# Appendix: Inverse-logarithmic oxidation of a reactive electrode

An oxide film of uniform thickness $X(t)$ covers a metal electrode. The potential of the metal–oxide interface exceeds that of the outer oxide surface by a fixed $V>0$, and the film carries no space charge, so the field $V/X$ is uniform and drives cations of charge $q>0$ outwards. The temperature is $T$, and $k$ is Boltzmann's constant. Logarithms are natural.

## Problem 1. The rate law

Cations enter the oxide from $n_s$ interface sites per unit area, a number that stays constant. Each attempts the first jump, of length $a$, with frequency $\nu$ over a barrier $W$ whose top stays at distance $a/2$. Every cation that crosses reaches the outer surface and forms an oxide volume $\Omega$. Find $dX/dt$.

**Solution.** Between the site and the barrier top the cation moves a distance $a/2$ along the field. Its electrostatic energy falls by $qaV/(2X)$, so the barrier becomes $W-qaV/(2X)$. The jump rate per site is

$$r=\nu\exp\left[-\frac{W-qaV/(2X)}{kT}\right].$$

The thickness grows at the rate $n_s\Omega r$, hence

$$\frac{dX}{dt}=u\,e^{X_1/X},\qquad X_1=\frac{qaV}{2kT},\qquad u=n_s\Omega\nu\,e^{-W/kT}.$$

The factor 2 in $X_1$ belongs to the convention that $a$ is the full jump length. The activated form requires a positive barrier, which means $X>X_m$ with $X_m=qaV/(2W)$.

## Problem 2. Time as a function of thickness

Integrate the rate law with $X=0$ at $t=0$, continuing it formally below $X_m$. Separate the result into an elementary factor and a dimensionless correction.

**Solution.** Separation of variables gives

$$t=\frac1u\int_0^X e^{-X_1/x}\,dx .$$

The integrand tends to zero as $x\to0$, so the integral converges. With $s=X_1/x$ and $z=X_1/X$,

$$t=\frac{X_1}{u}\int_z^\infty\frac{e^{-s}}{s^2}\,ds .$$

Define

$$\Phi(z)=z^2e^{z}\int_z^\infty\frac{e^{-s}}{s^2}\,ds .$$

Since $X_1/z^2=X^2/X_1$, the time is

$$t=\frac{X^2}{X_1u}\,e^{-X_1/X}\,\Phi\!\left(\frac{X_1}{X}\right).$$

Integration by parts expresses the correction through $E_1(z)=\int_z^\infty e^{-s}s^{-1}ds$:

$$\Phi(z)=z-z^2e^{z}E_1(z).$$

## Problem 3. The leading order and its error

Show that for every $z>0$

$$\frac{z}{z+2}<\Phi(z)<\frac{z}{z+1},$$

and deduce the leading form of $t(X)$ for $X\ll X_1$.

**Solution.** Consider two trial functions that vanish as $z\to\infty$. Differentiation gives

$$-\frac{d}{dz}\frac{e^{-z}}{z(z+2)}=\frac{e^{-z}}{z^2}\left[1-\frac{2}{(z+2)^2}\right]<\frac{e^{-z}}{z^2},$$

$$-\frac{d}{dz}\frac{e^{-z}}{z(z+1)}=\frac{e^{-z}}{z^2}\left[1+\frac{z}{(z+1)^2}\right]>\frac{e^{-z}}{z^2}.$$

Integrating both inequalities from $z$ to infinity yields

$$\frac{e^{-z}}{z(z+2)}<\int_z^\infty\frac{e^{-s}}{s^2}\,ds<\frac{e^{-z}}{z(z+1)} .$$

Multiplication by $z^2e^z$ proves the bounds. Both tend to 1 as $z\to\infty$, so for $X\ll X_1$

$$t\simeq\frac{X^2}{X_1u}\,e^{-X_1/X}.$$

Because $\Phi<1$, this expression overestimates the time needed to reach a given thickness. The overestimate is a factor $1/\Phi$, which lies between $1+X/X_1$ and $1+2X/X_1$.

## Problem 4. The inverse-logarithmic law

(a) Solve the leading form for $X$. (b) Find the slope of $1/X$ against $\ln t$ from the full integral. (c) Show how two readings $(t_a,X_a)$ and $(t_b,X_b)$, with $t_b>t_a$, give $X_1$.

**Solution.** (a) In terms of $z$ the leading form reads $z^2e^z=X_1/(ut)$, or

$$\frac{X_1}{X}+2\ln\frac{X_1}{X}=\ln\frac{X_1}{ut}.$$

Taking the square root and halving gives $(z/2)e^{z/2}=\tfrac12\sqrt{X_1/(ut)}$. With the principal Lambert function $W_0$, defined by $W_0(y)e^{W_0(y)}=y$, the leading thickness is

$$X_L(t)=\frac{X_1}{2W_0\!\left(\tfrac12\sqrt{X_1/(ut)}\right)}.$$

The leading time increases with $X$ and overestimates the full time. At a given $t$, therefore, $X_L$ lies below the thickness $X$ from the full integral.

(b) The rate law gives

$$\frac{d(1/X)}{d\ln t}=-\frac{t}{X^2}\frac{dX}{dt}=-\frac{tu}{X^2}e^{X_1/X}.$$

Inserting $t$ from Problem 2,

$$\frac{d(1/X)}{d\ln t}=-\frac{\Phi(X_1/X)}{X_1}.$$

The same function $\Phi$ thus corrects both the time and the slope. For $X\ll X_1$ the slope tends to $-1/X_1$, and $1/X$ falls nearly linearly with $\ln t$.

(c) Reading the slope as $-1/X_1$ gives the apparent length

$$A=\frac{\ln(t_b/t_a)}{1/X_a-1/X_b}=\frac{X_1}{\langle\Phi\rangle},$$

where the average is taken over $\ln t$ between the readings. Both bounds of Problem 3 increase with $z$, and $z$ falls from $z_a$ to $z_b$. Hence

$$X_1\left(1+\frac1{z_a}\right)<A<X_1\left(1+\frac2{z_b}\right).$$

The apparent length is too large. Keeping the prefactor $X^2$ of the leading form gives instead

$$B=\frac{\ln(t_b/t_a)-2\ln(X_b/X_a)}{1/X_a-1/X_b}
=X_1+\frac{\ln[\Phi(z_b)/\Phi(z_a)]}{1/X_a-1/X_b}.$$

The second equality follows from the logarithm of the full time formula. The error of $B$ contains only the change of $\Phi$ between the readings, not its departure from 1.

## Problem 5. A Cu electrode in dry O₂ at 300 K

A Cu electrode of a resistive-switching cell is exposed to dry O₂ at 300 K without external bias. In the model, electron transfer to surface oxygen maintains $V$, and oxygen supply does not limit growth. Find the oxide thickness after 60 s, 3600 s and 86400 s, and test the recovery of $X_1$ from the last two thicknesses.

The model parameters are as follows.

- The assumed cation charge is $q=+e$, with $e$ the elementary charge.
- The assumed jump length is $a=$ 0.4 nm.
- The assumed potential drop is $V=$ 1.5 V.
- The assumed barrier is $W=$ 1.2 eV.
- The assumed site density is $n_s=$ 10 nm⁻².
- The assumed oxide volume per cation is $\Omega=$ 0.02 nm³.
- The attempt frequency is assumed equal to $\nu=k\Theta/h$, where $h$ is Planck's constant and $\Theta=$ 343 K is the Debye temperature of Cu (compiled value, Wikipedia).

**Solution.** The attempt frequency is 7.15 × 10¹² s⁻¹. The two constants of the rate law are

- $X_1=$ 11.6 nm,
- $u=$ 9.91 × 10⁻⁹ nm/s.

Solving the full time formula for $X$, and the Lambert formula for $X_L$, gives the following thicknesses.

| $t$ (s) | $X$ (nm) | $X_L$ (nm) | $X_1/X$ | $\Phi$ |
|---|---|---|---|---|
| 60 | 0.990 | 0.980 | 11.7 | 0.862 |
| 3600 | 1.40 | 1.38 | 8.27 | 0.819 |
| 86400 | 2.02 | 1.95 | 5.75 | 0.763 |

Between the last two rows the time grows by a factor of 24, while the thickness grows by a factor of 1.44.

*The start of growth.* The barrier is positive above $X_m=$ 0.250 nm, and all three thicknesses exceed this value. By Problem 3, the formal growth from zero to $X_m$ takes less than

$$\frac{X_m^2}{X_1u}\,e^{-W/kT},$$

which equals 3.77 × 10⁻¹⁵ s. Starting the clock with a film of thickness $X_m$ therefore shifts the times in the table by less than this amount.

*Recovery of $X_1$.* Treat the full thicknesses at 3600 s and 86400 s as two readings. The uncorrected slope gives $A=$ 14.6 nm. Through $V=2kTX_1/(qa)$ this corresponds to a potential drop of 1.89 V, above the value put into the model. The corrected formula gives $B=$ 11.3 nm and a potential drop of 1.46 V, which is closer to the input.

How does the slope of the inverse-logarithmic plot compare with $-1/X_1$? The plot shows $1/X$ from the full time formula against $t$ on a logarithmic axis, at 300 K and $V=$ 1.5 V with the other parameters as listed above, together with a straight line of slope $-1/X_1$ in $\ln t$ through the reading at 3600 s. The full curve falls less steeply than the line, which is why the uncorrected slope between the two readings gives too large a length $A$.

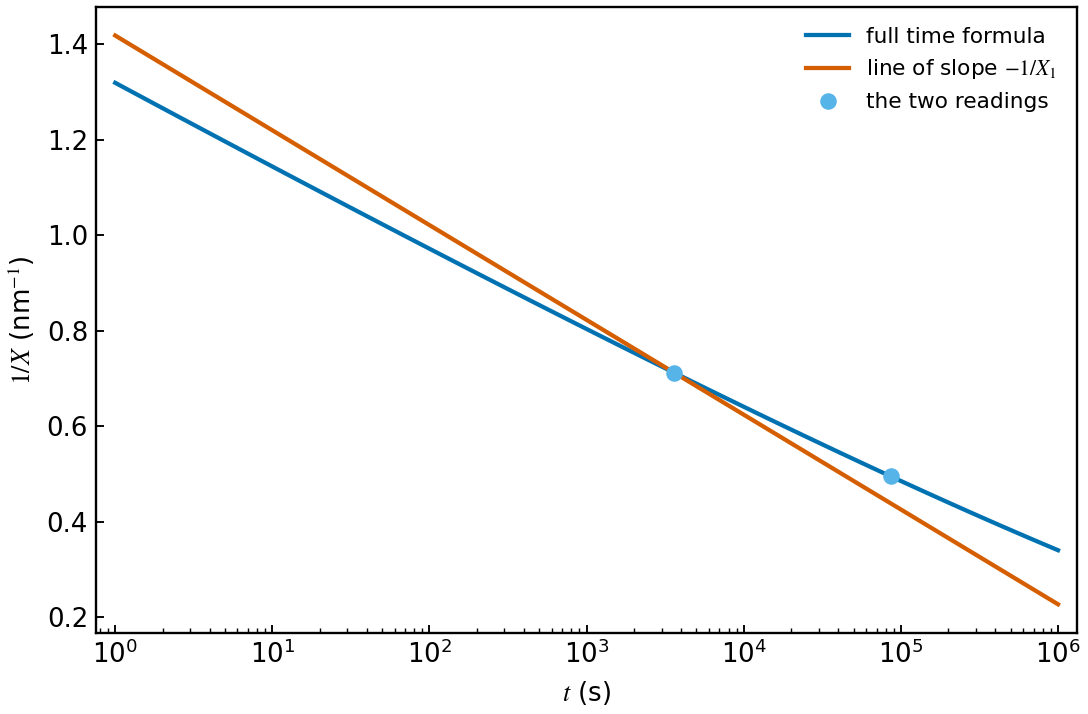

For this model electrode, the inverse-logarithmic plot yields the driving potential more accurately when the term $2\ln(X_b/X_a)$ is subtracted before the slope is read. The thicknesses and potentials follow from the assumed parameters and are results of the model.